# Hyperbolic-sine law of soft breakdown

A soft-breakdown path is modelled here as a narrow constriction in the oxide, joining two metallic electrodes. Lateral confinement lifts the lowest electron mode, so an electron moving along the path meets a potential barrier. If the top of this barrier lies well above both Fermi levels, the current is

$$
I=\frac{4e}{h\alpha}\,e^{-\alpha\Phi}\,\sinh\!\left(\frac{\alpha eV}{2}\right).
$$

The law is derived twice below: once from exact scattering at the barrier, and once from golden-rule transitions between two separate electrodes.

## Conventions and shared premises

- $e>0$ is the elementary charge. For $V>0$ the left Fermi level lies $eV$ above the right one. $I$ is counted positive when electrons flow from left to right.
- Energies are measured from the midpoint of the two Fermi levels, which therefore lie at $+eV/2$ and $-eV/2$.
- The contact is symmetric: half the voltage drops on each side of the barrier, and the barrier keeps its shape and its height $\Phi$ relative to the midpoint.
- One mode conducts, with two spin states. The electrodes are at zero temperature and have states throughout the window between the Fermi levels.
- Along the path coordinate $x$, for electron mass $m$, the barrier is an inverted parabola,

$$
U(x)=\Phi-\tfrac12 m\omega^2x^2,\qquad \alpha\equiv\frac{2\pi}{\hbar\omega}.
$$

The constant $\alpha$ is an inverse energy. At fixed height $\Phi$, a barrier that is thicker at the midpoint energy has a smaller $\omega$ and a larger $\alpha$.

"Well above both Fermi levels" means $e^{-\alpha(\Phi-eV/2)}\ll1$ for $V>0$.

## Derivation 1: exact scattering and flux counting

**Step 1: rotate the phase space.** Measure $x$ in units of $\sqrt{\hbar/m\omega}$ and momentum in units of $\sqrt{\hbar m\omega}$, and call the results $X$ and $P$, with $[X,P]=i$. The Hamiltonian is

$$
H=\Phi+\hbar\omega\,\tfrac12(P^2-X^2).
$$

Define $u=(P+X)/\sqrt2$ and $v=(P-X)/\sqrt2$. Then $[u,v]=i$ and $\tfrac12(P^2-X^2)=\tfrac12(uv+vu)$. In time, $u$ grows as $e^{\omega t}$ and $v$ decays as $e^{-\omega t}$.

Since $X=(u-v)/\sqrt2$, the early position is set by $-v$ and the late position by $u$. An electron arriving from the left has $v>0$. It ends on the right if $u>0$ and on the left if $u<0$.

**Step 2: write the incoming state.** Let $\varepsilon=(E-\Phi)/\hbar\omega$. In the $v$ representation $u=i\,d/dv$, so the eigenvalue equation is

$$
i\left(v\frac{d}{dv}+\frac12\right)\varphi=\varepsilon\varphi .
$$

Its solution for arrival from the left, normalised to a delta function in $\varepsilon$, is

$$
\varphi(v)=\frac{v^{-1/2-i\varepsilon}}{\sqrt{2\pi}}\quad(v>0),\qquad \varphi(v)=0\quad(v<0).
$$

**Step 3: change to the outgoing variable.** In the $u$ representation $v=-i\,d/du$, so the two representations are linked by a Fourier transform. With $s=\tfrac12-i\varepsilon$ and a convergence factor $e^{-\eta v}$, $\eta\to0^+$,

$$
\psi(u)=\frac1{2\pi}\int_0^\infty v^{s-1}e^{-(\eta-iu)v}\,dv
=\frac{\Gamma(s)}{2\pi}(\eta-iu)^{-s}
\;\to\;\frac{\Gamma(s)}{2\pi}\,e^{\pm i\pi s/2}\,|u|^{-s}.
$$

The upper sign belongs to $u>0$, the lower to $u<0$. The normalised outgoing wave on the right is $u^{-s}/\sqrt{2\pi}$, so the transmission amplitude is $\Gamma(s)e^{i\pi s/2}/\sqrt{2\pi}$. Its squared modulus follows from $|\Gamma(\tfrac12-i\varepsilon)|^2=\pi/\cosh\pi\varepsilon$:

$$
T(E)=\frac{e^{\pi\varepsilon}}{2\cosh\pi\varepsilon}
=\frac1{1+e^{-2\pi\varepsilon}}
=\frac1{1+e^{-\alpha(E-\Phi)}} .
$$

**Step 4: count the flux.** A one-dimensional electrode has $1/(h v_g)$ states per length, energy and spin that move towards the barrier, where $v_g$ is their speed. Multiplying by $2ev_g$ gives a current $2e/h$ per energy interval, independent of $v_g$. Transmission is equal in both directions, so contributions below $-eV/2$ cancel. What remains is

$$
I=\frac{2e}{h}\int_{-eV/2}^{eV/2}T(E)\,dE .
$$

An antiderivative of $T$ is $\alpha^{-1}\ln(1+e^{\alpha(E-\Phi)})$. Hence

$$
I=\frac{2e}{h\alpha}\ln\frac{1+y_+}{1+y_-},\qquad
y_\pm=e^{-\alpha(\Phi\mp eV/2)} .
$$

**Step 5: take the high barrier.** When $y_+\ll1$, also $y_-\ll1$ for $V>0$, and $\ln(1+y)\to y$. Then

$$
I\to\frac{2e}{h\alpha}(y_+-y_-)
=\frac{4e}{h\alpha}e^{-\alpha\Phi}\sinh\!\left(\frac{\alpha eV}{2}\right).
$$

The error can be bounded. Let $y=e^{\alpha(E-\Phi)}$, so that $T=y/(1+y)$. Inside the window $y\le y_+$, which gives $y/(1+y_+)\le T\le y$. Integration yields, for $V>0$,

$$
\frac{I_{\sinh}}{1+y_+}<I<I_{\sinh},
$$

where $I_{\sinh}$ is the hyperbolic-sine expression. The law thus overestimates the current of this model by a fraction smaller than $y_+$.

## Derivation 2: golden rule between separate electrodes

This route starts from two closed electrodes whose states decay into the barrier. Their overlap is a weak perturbation that transfers electrons.

**Step 1: write the two decaying states.** Let the electrodes have lengths $L_L$ and $L_R$, with wave numbers $k_L,k_R$ and speeds $v_j=\hbar k_j/m$. At energy $E$ the barrier lies between turning points $x_1$ and $x_2$, with decay constant

$$
\kappa(x)=\frac{\sqrt{2m(U(x)-E)}}{\hbar}.
$$

In the WKB approximation, a standing wave of amplitude $C/\sqrt k$ in the electrode joins a decaying wave of amplitude $C/(2\sqrt\kappa)$. Inside the barrier, therefore,

$$
\psi_L=\frac{C_L}{2\sqrt{\kappa}}\,e^{-\int_{x_1}^{x}\kappa\,dx'},\qquad
\psi_R=\frac{C_R}{2\sqrt{\kappa}}\,e^{-\int_{x}^{x_2}\kappa\,dx'} .
$$

For long electrodes the mean square of the standing wave gives $C_j^2L_j/(2k_j)=1$, so $C_j^2=2k_j/L_j$.

**Step 2: evaluate the matrix element.** Bardeen's formula, taken at any point inside the barrier, gives up to a phase

$$
M=\frac{\hbar^2}{2m}\left(\psi_L\psi_R'-\psi_R\psi_L'\right).
$$

The derivatives of $1/\sqrt\kappa$ cancel between the two terms. The derivatives of the exponentials add to $2\kappa\psi_L\psi_R$. With $S=\int_{x_1}^{x_2}\kappa\,dx$,

$$
M=\frac{\hbar^2C_LC_R}{4m}e^{-S},\qquad
|M|^2=\frac{\hbar^2v_Lv_R}{4L_LL_R}e^{-2S}.
$$

**Step 3: apply the golden rule.** Standing waves have $k_j=n\pi/L_j$ for integer $n$, so each electrode has $\rho_j=L_j/(\pi\hbar v_j)$ states per energy and spin. The number of transfers per time, energy and spin is

$$
\rho_L\,\frac{2\pi}{\hbar}|M|^2\rho_R=\frac{1}{h}e^{-2S(E)} .
$$

The lengths and speeds have cancelled.

**Step 4: evaluate the exponent.** For the parabola the turning points are $\pm b$, with $b^2=2(\Phi-E)/(m\omega^2)$. The integral is the area of a half disc:

$$
2S=\frac{2m\omega}{\hbar}\int_{-b}^{b}\sqrt{b^2-x^2}\,dx
=\frac{\pi m\omega b^2}{\hbar}=\alpha(\Phi-E).
$$

**Step 5: build the current by widening the window.** Electrons transfer from filled left states to empty right states, which requires $-eV/2<E<eV/2$. Raising the voltage by $dV$ adds a strip of width $e\,dV/2$ at each edge. With charge $e$ and two spins,

$$
\frac{dI}{dV}=\frac{e^2}{h}\left[e^{-\alpha(\Phi-eV/2)}+e^{-\alpha(\Phi+eV/2)}\right]
=\frac{2e^2}{h}e^{-\alpha\Phi}\cosh\!\left(\frac{\alpha eV}{2}\right).
$$

At $V=0$ the window is empty and $I=0$. Integrating from zero bias gives

$$
I=\frac{4e}{h\alpha}e^{-\alpha\Phi}\sinh\!\left(\frac{\alpha eV}{2}\right),
$$

the same law with the same prefactor.

## The two limits

For $\alpha eV/2\ll1$, $\sinh z\to z$ and the path is ohmic:

$$
I\to GV,\qquad G=\frac{2e^2}{h}e^{-\alpha\Phi}.
$$

For $\alpha eV\gg1$, with the barrier still well above the upper Fermi level,

$$
I\to\frac{2e}{h\alpha}e^{-\alpha(\Phi-eV/2)} .
$$

In this range $\ln I$ rises linearly with voltage, with slope $\alpha e/2$. The voltage scale between the limits is $V_c=2/(\alpha e)$, where the argument of the hyperbolic sine equals 1.

## A model path at 2 V

Consider a model oxide film of thickness 4.5 nm at 2 V. The assumed barrier height is 2 eV, the assumed barrier width at the midpoint energy is $w=$ 1 nm, and the electron is assigned the free-electron mass. These choices define a model path.

Setting $U(\pm w/2)=0$ gives

$$
\omega=\frac{2}{w}\sqrt{\frac{2\Phi}{m}},\qquad
\alpha=\frac{\pi w}{\hbar}\sqrt{\frac{m}{2\Phi}} .
$$

The result is $\alpha=$ 5.69 eV⁻¹. The upper Fermi level lies 1 eV above the midpoint, below the barrier top. At the lower Fermi level the barrier is 1.22 nm wide, so the turning points for the whole window fit inside the film.

The zero-bias conductance is 0.884 nS, and $V_c$ is 0.351 V. The table compares the law with its two limits and with the logarithmic formula of Derivation 1.

| $V$ (V) | Sinh law (nA) | Ohmic limit (nA) | Exponential limit (nA) | Logarithmic formula (nA) |
|---|---|---|---|---|
| 0.1 | 0.0896 | 0.0884 | 0.207 | 0.0896 |
| 0.5 | 0.607 | 0.442 | 0.645 | 0.607 |
| 2 | 46.0 | 1.77 | 46.0 | 45.9 |

At 2 V the small parameter is $y_+=$ 0.00338. The sinh law exceeds the logarithmic formula by 0.169 %, within the bound derived above.

The current $I$ through the model path is plotted on a logarithmic scale against the voltage $V$, with the barrier height fixed at 2 eV and the midpoint width at 1 nm. The sinh law follows the ohmic limit well below $V_c=$ 0.351 V and merges with the straight line of the exponential limit well above it.

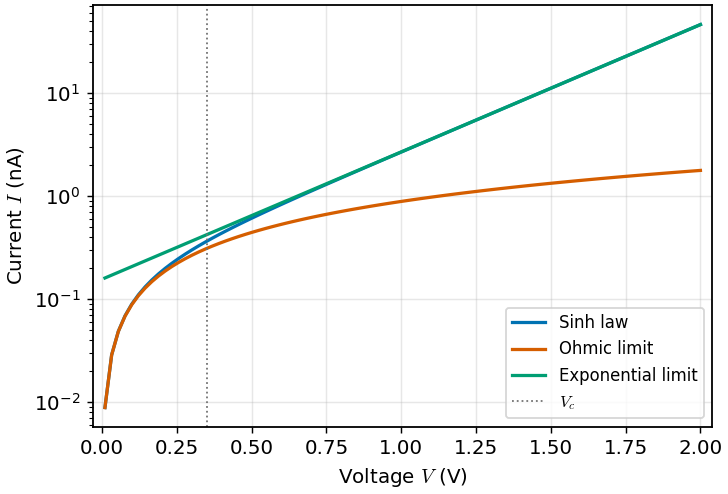

## Reading the parameters from two currents

The identity $\sinh2z=2\sinh z\cosh z$ removes the unknown prefactor from the current $I_a$ at voltage $V$ and the current $I_b$ at twice that voltage:

$$
\frac{I_b}{I_a}=2\cosh\!\left(\frac{\alpha eV}{2}\right),\qquad
\frac{\alpha eV}{2}=\operatorname{arcosh}\frac{I_b}{2I_a} .
$$

The height then follows from the lower current:

$$
\Phi=\frac1\alpha\ln\!\left[\frac{4e}{h\alpha I_a}\sinh\!\left(\frac{\alpha eV}{2}\right)\right].
$$

**Exercise.** A made-up path carries 3 nA at 1 V and 60 nA at 2 V. Find $\alpha$ and $\Phi$, and check the high-barrier premise.

**Solution.** The current ratio gives $\alpha=$ 5.99 eV⁻¹, and the lower current gives $\Phi=$ 1.90 eV. At the higher voltage $y_+=$ 0.00464, so the bound on the relative overestimate is 0.464 %. The fitted barrier top lies above both Fermi levels.

## What each route assumes

Both routes use the shared premises: one spin-degenerate mode, zero temperature, a symmetric voltage drop and a fixed barrier. They differ in the following points.

| | Derivation 1 | Derivation 2 |
|---|---|---|
| Electron states | Coherent scattering states | Closed-electrode states with weak overlap |
| Transfer | Exact transmission of the parabola | First-order golden rule with WKB states |
| Extent of the parabola | Far enough out for incoming and outgoing motion to separate | Between the turning points for energies in the window |
| Electrodes | Reservoirs feeding incoming states | Long electrodes with dense levels |
| Where the high barrier enters | At the end, as $\ln(1+y)\to y$ | At the start, as weak overlap |

Derivation 1 also gives the logarithmic current when the barrier top is close to a Fermi level. Derivation 2 uses the barrier shape through $2S(E)$ alone. If another barrier satisfies its WKB premises and has $2S(E)=\alpha(\Phi_*-E)$ throughout the window, the same law follows with $\Phi$ replaced by the intercept $\Phi_*$.